\section*{Square-root coarsening in a row of faceted columns}

\subsection*{Premises and conventions}

I work in the cross section of a film, with $x$ along the substrate and $z$ along the film normal. A height is written $h$. My premises are these.

\begin{enumerate}
\item At time $t=0$ crystals are seeded on the line $z=0$. Their positions $x_i$ form a Poisson process with mean number $n_0$ per unit length. No crystal is seeded later.
\item Crystal $i$ has an axis at angle $\theta_i$ from the film normal, positive towards $+x$. Two upper facets bound it, with outward normals at angles $\pm\beta$ from the axis, $0<\beta<\pi/2$. Each facet advances along its normal at the same speed $V$. The corner where the two facets meet is the tip.
\item A point of the film belongs to the crystal that reaches it first, and it keeps that owner.
\item I measure tilt by $q_i=\tan\theta_i$. The $q_i$ are independent of each other and of the positions, and uniform on $[-Q,Q]$. I treat the contest between neighbours to leading order in tilt, with $Q<\tan\beta$.
\end{enumerate}

A tip is exposed at height $h$ if no other crystal has covered it by the time it gets there. I count grains by exposed tips. With $n(h)$ exposed tips per unit length, the column width is $w(h)=1/n(h)$.

By the marking theorem for Poisson processes, the pairs $(x_i,q_i)$ form a Poisson process in the strip $|q|\le Q$ of the $(x,q)$ plane, with uniform density
\begin{equation}
\rho=\frac{n_0}{2Q}.
\end{equation}
This $\rho$ is a number per unit length and per unit tilt, so it has the dimension of an inverse length.

\subsection*{The path of one tip}

The facet normals of a crystal with axis angle $\theta$ are $\mathbf n_\pm=(\sin(\theta\pm\beta),\cos(\theta\pm\beta))$. The tip, at $\mathbf r$ from its seed, lies on both facets, so
\begin{equation}
\mathbf n_+\cdot\mathbf r=\mathbf n_-\cdot\mathbf r=Vt .
\end{equation}
Both normals make the angle $\beta$ with the axis. The solution is therefore
\begin{equation}
\mathbf r=vt\,(\sin\theta,\cos\theta),\qquad v=\frac{V}{\cos\beta}.
\end{equation}
The ratio of the two components is $\tan\theta=q$. When the tip of crystal $i$ is at height $h$, it sits at
\begin{equation}
x=x_i+q_i h ,
\end{equation}
and it gets there at time $t_i=(h/v)\sec\theta_i$. The sideways drift per unit height is the tilt $q_i$, and of two tips the less tilted one reaches a given height first.

\subsection*{Who buries whom}

Let the tip of crystal $i$ be at height $h$, a distance $d>0$ to the left of the path of tip $j$. I ask when crystal $j$ reaches that point. The point is inside crystal $j$ once both facets have passed it, and on the left side the left facet, with normal $\mathbf n_-$, passes last. Measured from the seed of $j$ the point is $(h\tan\theta_j-d,\,h)$, which gives the arrival time
\begin{equation}
t_j=\frac{h\cos\beta}{V\cos\theta_j}+\frac{d\,\sin(\beta-\theta_j)}{V}.
\end{equation}
Crystal $j$ covers tip $i$ if $t_j<t_i$, that is, if $d<d_c$ with
\begin{equation}
d_c=h\,\frac{\cos\beta\,(\sec\theta_i-\sec\theta_j)}{\sin(\beta-\theta_j)} .
\end{equation}
This requires $|q_i|>|q_j|$, so a tip is never covered by a more tilted crystal. Since $\sec\theta=\sqrt{1+q^2}$, the leading order in tilt is
\begin{equation}
d_c=h\,\frac{q_i^2-q_j^2}{2\tan\beta}.
\end{equation}

There are two cases for $|q_i|>|q_j|$.

\emph{Converging paths}, $q_i>q_j$. Let the paths cross at height $h_*$. Below it $d=(q_i-q_j)(h_*-h)$. Setting $d=d_c$ gives the height $h$ of burial:
\begin{equation}
\frac{h_*-h}{h}=\frac{q_i+q_j}{2\tan\beta}.
\end{equation}
The relative shift is of first order in tilt. To leading order tip $i$ is buried at the crossing.

\emph{Diverging paths}, $q_i<q_j$. Now $d\ge|q_i-q_j|h$, while $d_c=|q_i-q_j|\,|q_i+q_j|\,h/(2\tan\beta)$ is at most $Q/\tan\beta$ times $|q_i-q_j|h$. Since $Q<\tan\beta$, I have $d>d_c$ at every height, and tip $i$ is not buried by $j$.

A tip to the right of $j$ is the mirror image and gives the same outcome.

I must also check the facet that crystal $i$ leaves behind after its tip is buried. To leading order this facet can cover another tip only on the continued path of tip $i$. Say $i$ came from the left, so $q_i>0$. Its continued path then runs to the right of the winner. Every later winner at that place is less tilted still, so it drifts to the right more slowly than $q_i$ and the continued path stays on its right. A tip further to the left meets the winner before it can meet the continued path. The leftover facet decides no contest.

The film has thus become a problem of straight lines with one rule:

\begin{quote}
Exposed tips follow $x_i+q_ih$. When two of them meet, the one with the smaller $|q|$ goes on and the other is buried.
\end{quote}

Ties have probability zero. Everything below follows from this rule and the Poisson premise.

\subsection*{Survival depends on one combination}

Take a tip with tilt $q>0$ and put its seed at $x=0$. Conditioning a Poisson process on a point at the origin leaves the other points Poisson with the same density (Slivnyak's theorem). Let $S(q,h)$ be the probability that this tip is still exposed at height $h$.

More tilted tips cannot bury it. They cannot bury any tip that is less tilted than it either, so they have no influence on $S$. The tips with $|q'|<q$ that start on the left drift to the right more slowly and fall behind. What remains is the set of less tilted tips that start on the right, a Poisson process of density $\rho$ in the region $x>0$, $|q'|<q$.

I rescale this region with
\begin{equation}
x=\frac{\xi}{\rho q},\qquad q'=qu,\qquad h=\frac{\eta}{\rho q^2}.
\end{equation}
The expected number of tips in a small cell becomes
\begin{equation}
\rho\,dx\,dq'=d\xi\,du ,\qquad \xi>0,\quad |u|<1,
\end{equation}
and the paths become
\begin{equation}
x+q'h=\frac{\xi+u\eta}{\rho q},\qquad qh=\frac{\eta}{\rho q}.
\end{equation}
The common factor $1/(\rho q)$ changes neither the order of the tips nor their meetings, and $|u|$ ranks the tips as $|q'|$ does. No parameter is left except $\eta$. Hence
\begin{equation}
S(q,h)=F(\eta),\qquad \eta=\rho q^2h ,
\end{equation}
with one function $F$ for all tilts, densities and heights. By mirror symmetry the same holds for $q<0$.

\subsection*{Two bounds on the survival function}

I do not need $F$ itself. I need to know that it falls off fast enough and that its integrals are neither zero nor infinite.

Fix $h$ and the tip $i$ with $q>0$ and $x_i=0$. I call a tip $j$ a crosser if it starts on the right, has $|q_j|<q$, and its straight path meets that of $i$ below $h$:
\begin{equation}
0<x_j<(q-q_j)h .
\end{equation}

\emph{Lower bound.} Tip $i$ can be buried only by a less tilted tip that it meets below $h$, and such a tip is a crosser. If there is no crosser, tip $i$ survives. The expected number of crossers is
\begin{equation}
\rho\int_{-q}^{q}(q-s)h\,ds=2\rho q^2h=2\eta .
\end{equation}
The Poisson probability of finding none is $e^{-2\eta}$, so $F(\eta)\ge e^{-2\eta}$.

This is an inequality because a crosser may itself be buried before it reaches $i$. A crosser with negative tilt, for instance, can be removed by a nearly upright tip that stands between it and $i$.

\emph{Upper bound.} I claim that one crosser $j$ with $0<q_j<q$ is enough to doom tip $i$. Suppose the contrary, that $i$ stays exposed up to $h$. Among the tips that start in $(0,x_j]$ let $k$ be the least tilted. Then $q_k\le|q_k|\le q_j$ and $x_k\le x_j$, so
\begin{equation}
x_k+q_kh\le x_j+q_jh<qh .
\end{equation}
I follow a position $X(h')$ that starts on tip $k$ and passes to the winner each time its carrier is buried.

\begin{itemize}
\item The tips between $i$ and the carrier are all more tilted than the carrier. This is true at the start by the choice of $k$, and each new carrier is less tilted than the old one. Tips from the left of $i$ cannot get in between, since exposed tips keep their order.
\item The carrier can therefore be buried only from the right. A tip that arrives from the right has a smaller drift than the one it meets, so the slope of $X$ drops at each change of carrier.
\item The number of changes below $h$ is finite, since the tips involved start within a bounded distance.
\end{itemize}

It follows that $X(h)\le x_k+q_kh<qh$, while $X(0)=x_k>0$. The position $X$ must meet the path of $i$ below $h$. The carrier at that meeting has a tilt of magnitude at most $q_j<q$, so it buries $i$. This contradicts the supposition and proves the claim.

Survival thus requires that there be no crosser with positive tilt. Their expected number is
\begin{equation}
\rho\int_{0}^{q}(q-s)h\,ds=\frac{\rho q^2h}{2}=\frac{\eta}{2},
\end{equation}
and the two bounds together read
\begin{equation}
e^{-2\eta}\le F(\eta)\le e^{-\eta/2}.
\end{equation}

\subsection*{The width}

The density of exposed tips is the density of seeds weighted by their survival. The sideways displacement of a tip does not change this, since the row is statistically uniform in $x$. With $y=q\sqrt{\rho h}$,
\begin{equation}
n(h)=\int_{-Q}^{Q}\rho\,F(\rho q^2h)\,dq=\sqrt{\frac{\rho}{h}}\;C(Y),
\end{equation}
\begin{equation}
C(Y)=\int_{-Y}^{Y}F(y^2)\,dy,\qquad Y=Q\sqrt{\rho h}.
\end{equation}
The width is
\begin{equation}
w(h)=\frac{1}{C(Y)}\sqrt{\frac{h}{\rho}} .
\end{equation}

To bound $C$ I use, for $\kappa=2$ and $\kappa=\tfrac12$,
\begin{equation}
I_\kappa(Y)=\int_{-Y}^{Y}e^{-\kappa y^2}dy=\sqrt{\frac{\pi}{\kappa}}\;\mathrm{erf}(\sqrt\kappa\,Y).
\end{equation}
The bounds on $F$ give $I_2(Y)\le C(Y)\le I_{1/2}(Y)$. As $Y\to\infty$, $C(Y)$ rises to a finite constant $C_\infty$ with
\begin{equation}
\sqrt{\pi/2}\le C_\infty\le\sqrt{2\pi},
\end{equation}
and the width obeys
\begin{equation}
w(h)\to\frac{1}{C_\infty}\sqrt{\frac{h}{\rho}},\qquad
\sqrt{\frac{h}{2\pi\rho}}\le\frac{1}{C_\infty}\sqrt{\frac{h}{\rho}}\le\sqrt{\frac{2h}{\pi\rho}} .
\end{equation}
This is the square-root law. The exponent $1/2$ comes from the scaling of $F$, and the bounds leave a factor of two in the prefactor.

The approach to the law can be bounded as well. The missing part of the integral is at most
\begin{equation}
C_\infty-C(Y)\le I_{1/2}(\infty)-I_{1/2}(Y)=\sqrt{2\pi}\;\mathrm{erfc}(Y/\sqrt2).
\end{equation}
I divide by $C_\infty\ge\sqrt{\pi/2}$ and get
\begin{equation}
1-2\,\mathrm{erfc}(Y/\sqrt2)\le\frac{C(Y)}{C_\infty}\le1 .
\end{equation}
For two heights $h_1<h_2$ the ratio of widths is $\sqrt{h_2/h_1}\,C(Y_1)/C(Y_2)$. Since $C(Y_1)\le C(Y_2)\le C_\infty$,
\begin{equation}
\sqrt{\frac{h_2}{h_1}}\left[1-2\,\mathrm{erfc}\!\left(\frac{Y_1}{\sqrt2}\right)\right]\le\frac{w(h_2)}{w(h_1)}\le\sqrt{\frac{h_2}{h_1}} .
\end{equation}
The unknown prefactor has dropped out of the limits on this ratio.

\subsection*{The spread of tilts}

The mean square tilt of the exposed tips is
\begin{equation}
\langle q^2\rangle=\frac{\int_{-Q}^{Q}q^2F(\rho q^2h)\,dq}{\int_{-Q}^{Q}F(\rho q^2h)\,dq}
=\frac{B^2(Y)}{\rho h},\qquad
B^2(Y)=\frac{\int_{-Y}^{Y}y^2F(y^2)\,dy}{C(Y)} .
\end{equation}
Integration by parts gives
\begin{equation}
J_\kappa(Y)=\int_{-Y}^{Y}y^2e^{-\kappa y^2}dy=\frac{I_\kappa(Y)}{2\kappa}-\frac{Y}{\kappa}\,e^{-\kappa Y^2},
\end{equation}
and the bounds on $F$ give
\begin{equation}
\frac{J_2(Y)}{I_{1/2}(Y)}\le B^2(Y)\le\frac{J_{1/2}(Y)}{I_2(Y)} .
\end{equation}
For $Y\to\infty$ the two ends become $1/8$ and $2$. With $B_\infty$ the limit of $B(Y)$,
\begin{equation}
q_{\rm rms}(h)=\sqrt{\langle q^2\rangle}\to\frac{B_\infty}{\sqrt{\rho h}},\qquad \frac18\le B_\infty^2\le2 .
\end{equation}
The tilt spread falls as $h^{-1/2}$ while the width grows as $h^{1/2}$.

Multiplying and dividing the two laws, I find
\begin{equation}
w\,q_{\rm rms}\to\frac{B_\infty}{C_\infty\,\rho},\qquad
\frac{h\,q_{\rm rms}}{w}\to B_\infty C_\infty .
\end{equation}
The first relation says that selection thins the row in proportion to the tilt range that is left, $w\propto1/q_{\rm rms}$. The second says that a typical survivor has drifted sideways by a fixed multiple of the column width, $hq_{\rm rms}\propto w$. Eliminating $q_{\rm rms}$ between them returns $w\propto h^{1/2}$.

\subsection*{Illustration: a model polycrystalline silicon film}

I take a model of a chemical-vapour-deposited polycrystalline silicon film with faceted columns, seen in cross section. I assume a seed density $n_0$ of 0.1 per nm, a tilt range $Q$ of 0.2, and facets with $\tan\beta$ equal to 1. The results are those of the model. The seeds are on average 10 nm apart, and $\rho$ is 0.250 per nm.

I compare the heights $h_1$ = 1000 nm and $h_2$ = 4000 nm. The cut-off parameter $Y=Q\sqrt{\rho h}$ is 3.16 at the first and 6.32 at the second. The bounds at finite $Y$ give:

\begin{center}
\begin{tabular}{lcc}
 & at $h_1$ & at $h_2$\\
\hline
least width $w$ (nm) & 25.3 & 50.5\\
greatest width $w$ (nm) & 50.5 & 101\\
least $q_{\rm rms}$ & 0.0224 & 0.0112\\
greatest $q_{\rm rms}$ & 0.0886 & 0.0447
\end{tabular}
\end{center}

At both heights even the least width exceeds the seed spacing, and even the greatest $q_{\rm rms}$ is below the starting value $Q/\sqrt3$, which is 0.115. The leading-order shift of a burial height, $(q_i+q_j)/(2\tan\beta)$, is at most $Q/\tan\beta$, here 0.200.

The ratio of the widths is bounded far more tightly than the widths themselves:
\begin{equation}
\text{1.994}\le\frac{w(h_2)}{w(h_1)}\le\text{2.000} .
\end{equation}
Written as a power of the height ratio, this is an exponent between 0.4977 and $1/2$. Within the tip model, a film four times as thick has columns twice as wide to within this margin.

How does the column width pass from the seed spacing to the square-root law as the film thickens? The plot shows the two bounds on $w(h)$ at finite $Y$ and their limits for large $Y$, with $n_0$ held at 0.1 per nm and $Q$ at 0.2. Both bounds start close to the seed spacing of 10 nm and bend upwards onto parallel square-root lines a factor of two apart, the upper bound at a smaller height than the lower one.

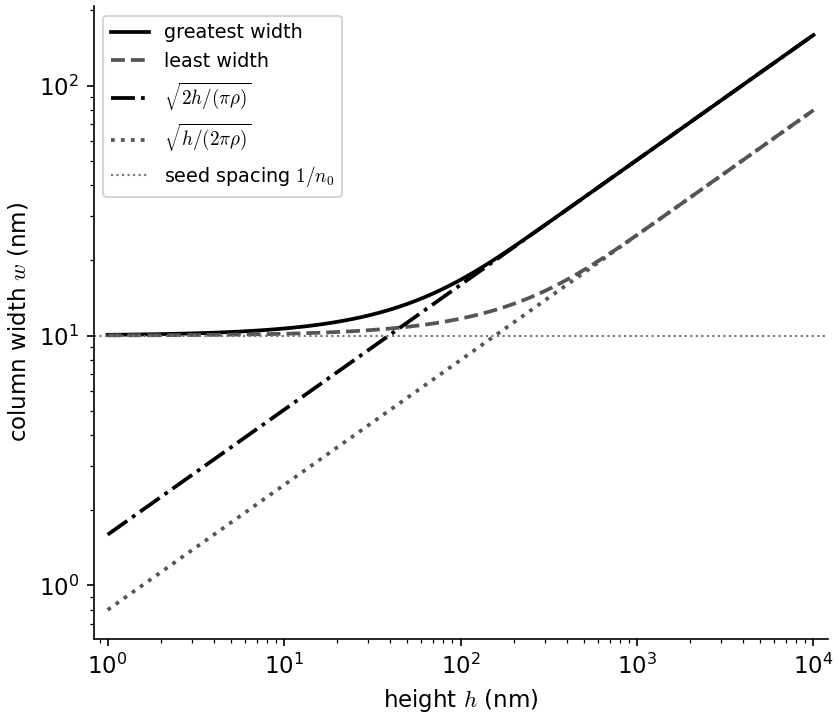

